ZERO-TEMPERATURE DECAY RATE OF THE CUBIC WELL

1. Premises

A coordinate x of mass m moves in the potential

V(x) = ½ mω₀²x²(1 − x/x₀),  x₀ > 0.  (1)

The slope V′ = mω₀²x(1 − 3x/(2x₀)) vanishes at the minimum x = 0, where the frequency is ω₀, and at the barrier top x = 2x₀/3. The barrier height is

V_b = (2/27) mω₀²x₀².  (2)

V returns to zero at the exit point x₀ and falls without bound beyond it.

(P1) The coordinate is coupled to no bath. The temperature is zero: the system starts in the lowest level of the well.

(P2) What leaves the well does not return. The level is then a resonance, with an outgoing wave at large x and a complex energy E. Its probability decays as exp(−Γt), so Γ = −2 Im E/ħ.

(P3) The well is semiclassical, V_b ≫ ħω₀. The exponent and the prefactor of Γ are each sought to leading order in ħω₀/V_b.

(P4) Integrals that diverge because V is unbounded below are defined by turning their contours into the complex plane along paths of steepest descent. The branch is the one with Im E < 0.

2. Energy from a Euclidean path integral

Let τ be imaginary time, T the length of its interval, and let a dot mean d/dτ. The Feynman formula for the kernel from x = 0 back to x = 0 is

G(T) = ⟨0|exp(−ĤT/ħ)|0⟩ = ∫Dx exp(−S[x]/ħ),

S[x] = ∫[½ mẋ² + V(x)] dτ,  (3)

with τ running from −T/2 to T/2 and x(±T/2) = 0. In a stable well the lowest level dominates the spectral sum at large T:

G(T) → |ψ(0)|² exp(−ET/ħ).  (4)

With (P4), the same T dependence defines the complex E of the metastable well.

Measure x in units of x₀ and τ in units of 1/ω₀. Then S/ħ is a parameter-free functional times mω₀x₀²/ħ = (27/2)V_b/(ħω₀). This factor is large by (P3), so (3) is evaluated by expanding about the stationary paths of S.

3. The bounce

Stationary paths obey mẍ = V′(x), which is classical motion in the inverted potential −V. The quantity ½ mẋ² − V is conserved. For T → ∞ the path starts and ends at rest at x = 0, so the constant is zero:

ẋ = ±ω₀x(1 − x/x₀)^(1/2).  (5)

One solution is x = 0. To find the other, put x = x₀ sech²u. Then ẋ = −2x₀ sech²u tanh u · du/dτ, while the right side of (5) has modulus ω₀x₀ sech²u |tanh u|. Hence du/dτ = ω₀/2, and

x_B(τ) = x₀ sech²u,  u = ω₀(τ − τ_c)/2.  (6)

This is the bounce. It leaves the minimum, reaches x₀ at the arbitrary time τ_c, and returns. Its duration is of order 1/ω₀.

On the bounce the kinetic and potential terms of (3) are equal. With z = x/x₀, and a factor 2 for the two legs,

S_B = ∫mẋ_B² dτ = 2mω₀x₀² ∫₀¹ z(1 − z)^(1/2) dz = (8/15) mω₀x₀²,  (7)

since the last integral is 4/15. Eliminate x₀ with (2):

B ≡ S_B/ħ = 8mω₀x₀²/(15ħ) = 36V_b/(5ħω₀).  (8)

Premise (P3) now reads B ≫ 1.

4. Gaussian fluctuations

Write x = x_B + η. The term linear in η vanishes because x_B is stationary, and

S = S_B + ½ m∫ηMη dτ − (mω₀²/(2x₀))∫η³ dτ,

M = −d²/dτ² + V″(x_B)/m = −d²/dτ² + ω₀²(1 − 3 sech²u).  (9)

The quadratic term sets the scale η/x₀ ~ B^(−1/2). The cubic term then adds an amount of order B^(−1/2) to S/ħ and is dropped under (P3).

Expand η = Σ c_j η_j in orthonormal eigenfunctions of M, with eigenvalues λ_j. Write the measure as

Dx = N Π_j (m/(2πħ))^(1/2) dc_j,  (10)

where N does not depend on the potential. Each mode with λ_j > 0 gives a Gaussian integral equal to λ_j^(−1/2).

About the path x = 0 the operator is M₀ = −d²/dτ² + ω₀², and the integral is the harmonic oscillator kernel:

G₀ = N(det M₀)^(−1/2) → (mω₀/(πħ))^(1/2) exp(−ω₀T/2).  (11)

By (4) this gives E = ħω₀/2, with no decay. The bounce contribution will be divided by G₀, which removes N.

5. Spectrum of M

Define

L_ℓ = −d²/du² − ℓ(ℓ + 1) sech²u,  D_ℓ = d/du − ℓ tanh u.

Since d²/dτ² = (ω₀²/4) d²/du², the operator (9) is

M = (ω₀²/4)(L₃ + 4).  (12)

Direct differentiation gives L_ℓ D_ℓ = D_ℓ L_(ℓ−1). So D_ℓ maps a solution for ℓ − 1 to a solution for ℓ with the same eigenvalue. Start from exp(κu), which L₀ multiplies by −κ², and abbreviate θ = tanh u, with dθ/du = 1 − θ²:

D₁ exp(κu) = (κ − θ) exp(κu),

D₂D₁ exp(κu) = (κ² − 1 − 3κθ + 3θ²) exp(κu),

f_κ ≡ D₃D₂D₁ exp(κu) = Q(κ, θ) exp(κu),

Q(κ, θ) = κ³ − 4κ + (9 − 6κ²)θ + 15κθ² − 15θ³.  (13)

Thus L₃f_κ = −κ²f_κ. At the two ends of the u axis,

Q(κ, −1) = (κ + 1)(κ + 2)(κ + 3),

Q(κ, +1) = (κ − 1)(κ − 2)(κ − 3).  (14)

For κ > 0 the solution that decays at u → −∞ is unique up to a factor, and it is f_κ. It is normalisable when its growing part at u → +∞ is absent, that is, when Q(κ, +1) = 0. There are therefore three bound states. By (12) their eigenvalues are λ = ω₀²(1 − κ²/4), and (13) gives their shapes:

κ = 3:  λ₋ = −(5/4)ω₀²,  η₋ ∝ sech³u

κ = 2:  λ₀ = 0,  η₀ ∝ sech²u tanh u

κ = 1:  λ₊ = (3/4)ω₀²,  η₊ ∝ sech u (5 tanh²u − 1)

Because sech²u vanishes at large |u|, the continuum begins at λ = ω₀². Two modes lack a convergent Gaussian integral: the zero mode and the negative mode. They are treated in sections 7 and 8.

6. The determinant

Shift both operators by a small ν > 0, so that no eigenvalue vanishes, and define

R(ν) = det(M + ν)/det(M₀ + ν).

The Gelfand–Yaglom theorem applies to operators of this form with vanishing boundary values. It states that R = χ(T/2)/χ₀(T/2). Here χ and χ₀ solve (M + ν)χ = 0 and (M₀ + ν)χ₀ = 0, each with value 0 and slope 1 at τ = −T/2.

By (12) the equation for χ is L₃χ = −κ²χ, with

κ = 2(1 + ν/ω₀²)^(1/2).

Far to the left of the bounce M and M₀ coincide. There χ and χ₀ become the same multiple of exp(κu), since their exp(−κu) part dies away from the boundary. The free solution χ₀ keeps this form. The solution χ continues as f_κ/Q(κ, −1) times the same constant. For T → ∞, (14) gives

R = Q(κ, +1)/Q(κ, −1) = (κ − 1)(κ − 2)(κ − 3)/[(κ + 1)(κ + 2)(κ + 3)].  (15)

Now let ν → 0. Then κ − 2 → ν/ω₀², and the other factors take their values at κ = 2:

R → (1)(ν/ω₀²)(−1)/(3·4·5) = −ν/(60ω₀²).

The factor ν is the shifted zero eigenvalue. With a prime marking its omission,

det′M/det M₀ = −1/(60ω₀²).  (16)

The minus sign comes from λ₋.

7. The zero mode

Differentiating mẍ_B = V′(x_B) with respect to τ gives Mẋ_B = 0. The zero mode is thus a translation of the bounce in time. By (7) its normalised form is

η₀ = (m/S_B)^(1/2) ẋ_B.

A shift dτ_c changes the path by −ẋ_B dτ_c, so |dc₀| = (S_B/m)^(1/2) |dτ_c|. The integral over c₀ is replaced by an integral over the position τ_c, on which the action does not depend:

∫(m/(2πħ))^(1/2) dc₀ = (S_B/(2πħ))^(1/2) ∫dτ_c = (B/(2π))^(1/2) T.  (17)

8. The negative mode

To see how the contour passes the bounce, take the family of paths x = a·x_B(τ). On the bounce itself the kinetic, quadratic and cubic terms of (3) equal ½S_B, (5/2)S_B and −2S_B. These follow from (7), ∫sech⁴u du = 4/3 and ∫sech⁶u du = 16/15. The three terms scale as a², a² and a³, so

S(a) = S_B(3a² − 2a³).  (18)

The path a = 0 is a local minimum. The bounce a = 1 is a maximum along the family. The integral of exp(−S(a)/ħ) along the real a axis diverges as a → +∞.

By (P4), keep the contour on the real axis from −∞ up to a = 1, and there turn it along the line of steepest descent. Near that point S ≈ S_B[1 − 3(a − 1)²], so the line leaves at a right angle to the real axis.

The real stretch gives a real number, which belongs to the expansion about x = 0. The imaginary part comes from the stretch that starts at the saddle, and this covers one half of the Gaussian peak.

In the full space of paths the quadratic term of (9) is ½ mΣ λ_j c_j², and by section 5 its one negative eigenvalue is λ₋. The contour of the coefficient c₋ is therefore turned in the same way. Put c₋ = iξ, with ξ running from 0 to ±∞:

∫(m/(2πħ))^(1/2) exp(−m|λ₋|ξ²/(2ħ)) i dξ = ±(i/2)|λ₋|^(−1/2).  (19)

The negative mode therefore contributes like a positive mode of eigenvalue |λ₋|, times ±i/2.

Collect exp(−B), the zero mode (17), the negative mode (19) and the positive modes. The one-bounce term G₁ obeys

G₁/G₀ = ±iwT,

w = ½ (B/(2π))^(1/2) |det′M/det M₀|^(−1/2) exp(−B).  (20)

With (16),

w = ½ ω₀(30B/π)^(1/2) exp(−B).  (21)

9. Sum over bounces

A sequence of n bounces, separated by much more than 1/ω₀, is stationary up to the exponentially small overlap of their tails. Their actions add and their fluctuation factors multiply. Integration over the ordered positions gives Tⁿ/n!. Hence

G = G₀ Σ_n (±iwT)ⁿ/n! = G₀ exp(±iwT).  (22)

The largest terms have n ≈ wT, so their mean separation is 1/w. By (21), w/ω₀ ≪ 1 for B ≫ 1, which justifies treating the bounces as separate.

Compare (22) and (11) with (4):

E = ħω₀/2 ∓ iħw.

Premise (P4) selects the upper sign, and (P2) gives Γ = 2w. Under (P1) to (P4) the decay rate is

Γ = (ω₀/(2π)) (120πB)^(1/2) exp(−B),  B = 36V_b/(5ħω₀).  (23)

Equivalent forms of the prefactor are ω₀(30B/π)^(1/2) and ω₀(216V_b/(πħω₀))^(1/2). The mass and the width enter through ω₀ and V_b alone.

10. Check from the outgoing current

The factor ½ in (19) can be checked with the Schrödinger equation, without a contour. For 0 < x < x₀ write

ψ = A(x) exp(−σ(x)/ħ),  σ(x) = ∫₀ˣ mv dx′,  ½ mv² = V(x),  v > 0.

Take E = ħω₀/2. The terms of order ħ⁰ cancel. The terms of order ħ give

vA′ + ½v′A = ½ω₀A,  or  (vA²)′ = ω₀A².

On the rising leg of the bounce with τ_c = 0, we have v = ẋ_B and so v d/dx = d/dτ. Therefore

vA² = C exp(ω₀τ).  (24)

For τ → −∞, (6) gives x ≈ 4x₀ exp(ω₀τ). Also v ≈ ω₀x and σ ≈ ½mω₀x² there. So ψ matches the normalised oscillator ground state if A² = (mω₀/(πħ))^(1/2), which fixes

C = 4ω₀x₀(mω₀/(πħ))^(1/2).

At the exit point τ = 0 and 2σ = S_B, so the extrapolated value of v|ψ|² is C exp(−B). The WKB connection formula for an outgoing wave at a linear turning point carries this quantity over into the current outside. The well holds unit probability, so the current is the rate:

Γ = C exp(−B).

By (8), mω₀x₀²/ħ = 15B/8, and hence C = ω₀(30B/π)^(1/2). This is (23).

11. Illustration: a single-domain particle near its switching field

A single-domain Co nanoparticle is represented here by a model macrospin. Its parameters are assumed, and the results are those of the model.

The model has volume Ω, magnetisation M_s along a unit vector n̂, and uniaxial anisotropy K with easy axis ê. In a field H its energy is

U = −KΩ(n̂·ê)² − μ₀M_sΩ H·n̂.

Its angular momentum has magnitude ħJ, with J = M_sΩ/(gμ_B) ≫ 1. Here g is the g factor and μ_B the Bohr magneton. Premises (P1) and (P2) are imposed: no damping in the well, zero temperature, and no return after escape.

The moment starts along ê. The field is applied at the angle 3π/4 to ê. Let p be the component of n̂ normal to the plane of ê and H. Let π/4 + y be the azimuth of n̂ in that plane, measured from ê towards H. With b = μ₀M_sH/K,

U/(KΩ) = −½(1 − p²)(1 − sin 2y) − b(1 − p²)^(1/2) sin y.  (25)

At p = 0, equilibrium requires cos 2y = b cos y. As b rises from 0 to 1, the minimum moves from y = −π/4 to y = 0. There the curvature −2 sin 2y + b sin y vanishes and the minimum disappears. The switching field is therefore μ₀H_s = K/M_s.

Put H = H_s(1 − ε) with ε ≪ 1. Count y as of order ε^(1/2) and p as of order ε^(3/4). Expanding (25),

U/(KΩ) = −½ + ½p² + εy − ½y³ + O(ε²).  (26)

The terms of order ε^(3/2) are kept, and they define the reduced model used below.

The azimuth y is canonically conjugate to the angular momentum about the normal, P = ±ħJp. The sign does not matter, since U is even in p. The p² term is thus a kinetic energy ½ P²/m, with

m = (ħJ)²/(KΩ).

Set x₀ = (6ε)^(1/2) and x = y + x₀/3. Then

εy − ½y³ = ½x₀x²(1 − x/x₀) − x₀³/27.

Up to a constant the potential is (1), with mω₀² = KΩx₀. Equations (2) and (8) give

ω₀ = (KΩ/(ħJ))(6ε)^(1/4),

V_b = (2/27)KΩ(6ε)^(3/2),

B = (8/15)J(6ε)^(5/4).  (27)

The two conditions B ≫ 1 and ε ≪ 1 combine to J^(−4/5) ≪ ε ≪ 1.

Assume a sphere of diameter 10 nm, with M_s = 1.4 × 10⁶ A/m, K = 2.0 × 10⁵ J/m³ and g = 2. Then

J = 3.95 × 10⁴,  KΩ = 0.654 eV,  μ₀H_s = 0.143 T.

Hold the field at ε = 0.0008. Equations (27) and (23) give

exit angle:  x₀ = 0.0693 rad

well frequency:  ω₀ = 6.61 × 10⁹ s⁻¹

level spacing:  ħω₀ = 0.00435 meV

barrier:  V_b = 0.0161 meV

exponent:  B = 26.6

prefactor:  (ω₀/(2π))(120πB)^(1/2) = 1.05 × 10¹¹ s⁻¹

rate:  Γ = 0.29 s⁻¹

The lifetime is 1/Γ = 3.5 s. The value of B meets (P3), and w/ω₀ = 2.2 × 10⁻¹¹ meets the condition of section 9.

The decay rate Γ of (23) is plotted against ε for the same particle, with J = 3.95 × 10⁴ and KΩ = 0.654 eV held fixed. Between ε = 4 × 10⁻⁴ and 0.0012, a change in μ₀H of only 0.11 mT, it falls by about 14 orders of magnitude. The lower curve takes the oscillation frequency ω₀/(2π) alone as the prefactor, and so falls short by the fluctuation factor (120πB)^(1/2), which is 100 at the marked value ε = 0.0008.

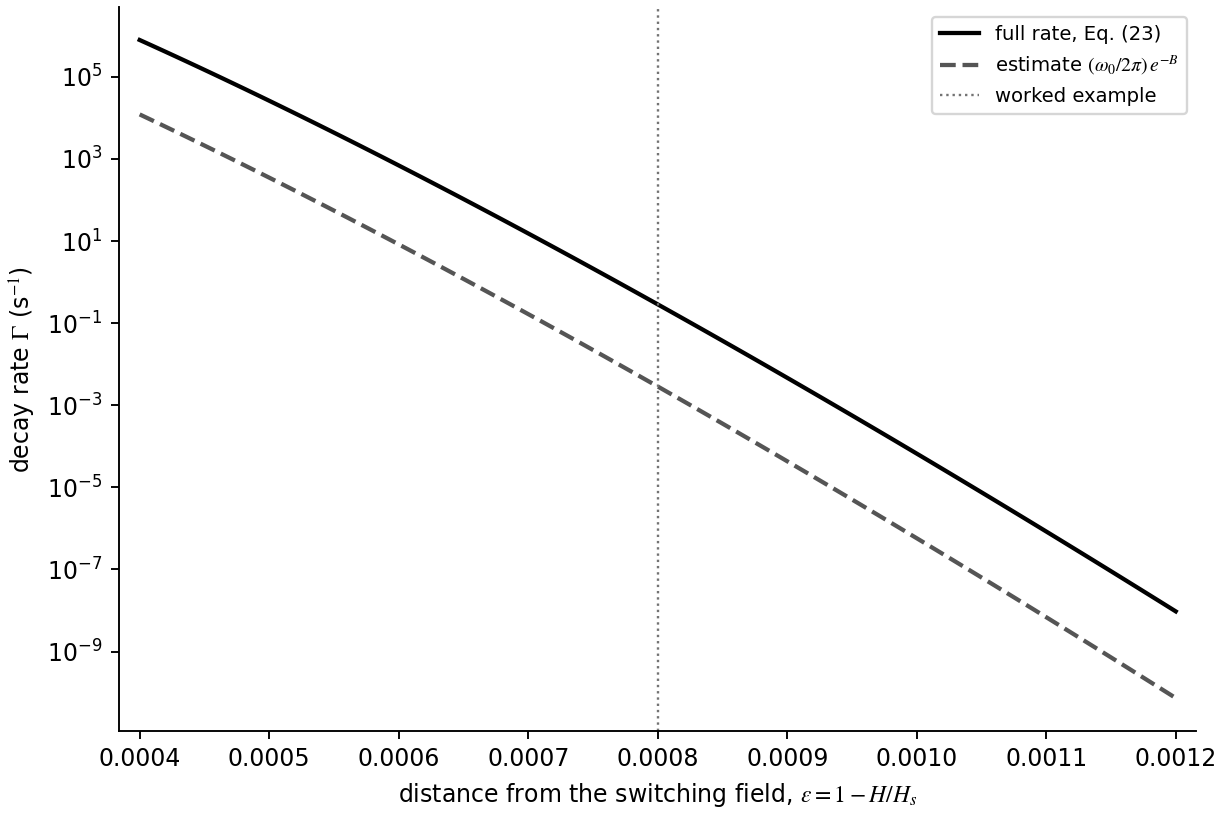

By (27) the prefactor varies as ε^(7/8) and B as ε^(5/4), so

d ln Γ/d ln ε = 7/8 − 5B/4.

Since dH = −H_s dε, the rate grows with the field as exp(δH/H₁) for small changes δH, where

μ₀H₁ = εμ₀H_s/(5B/4 − 7/8) = 3.5 × 10⁻⁶ T.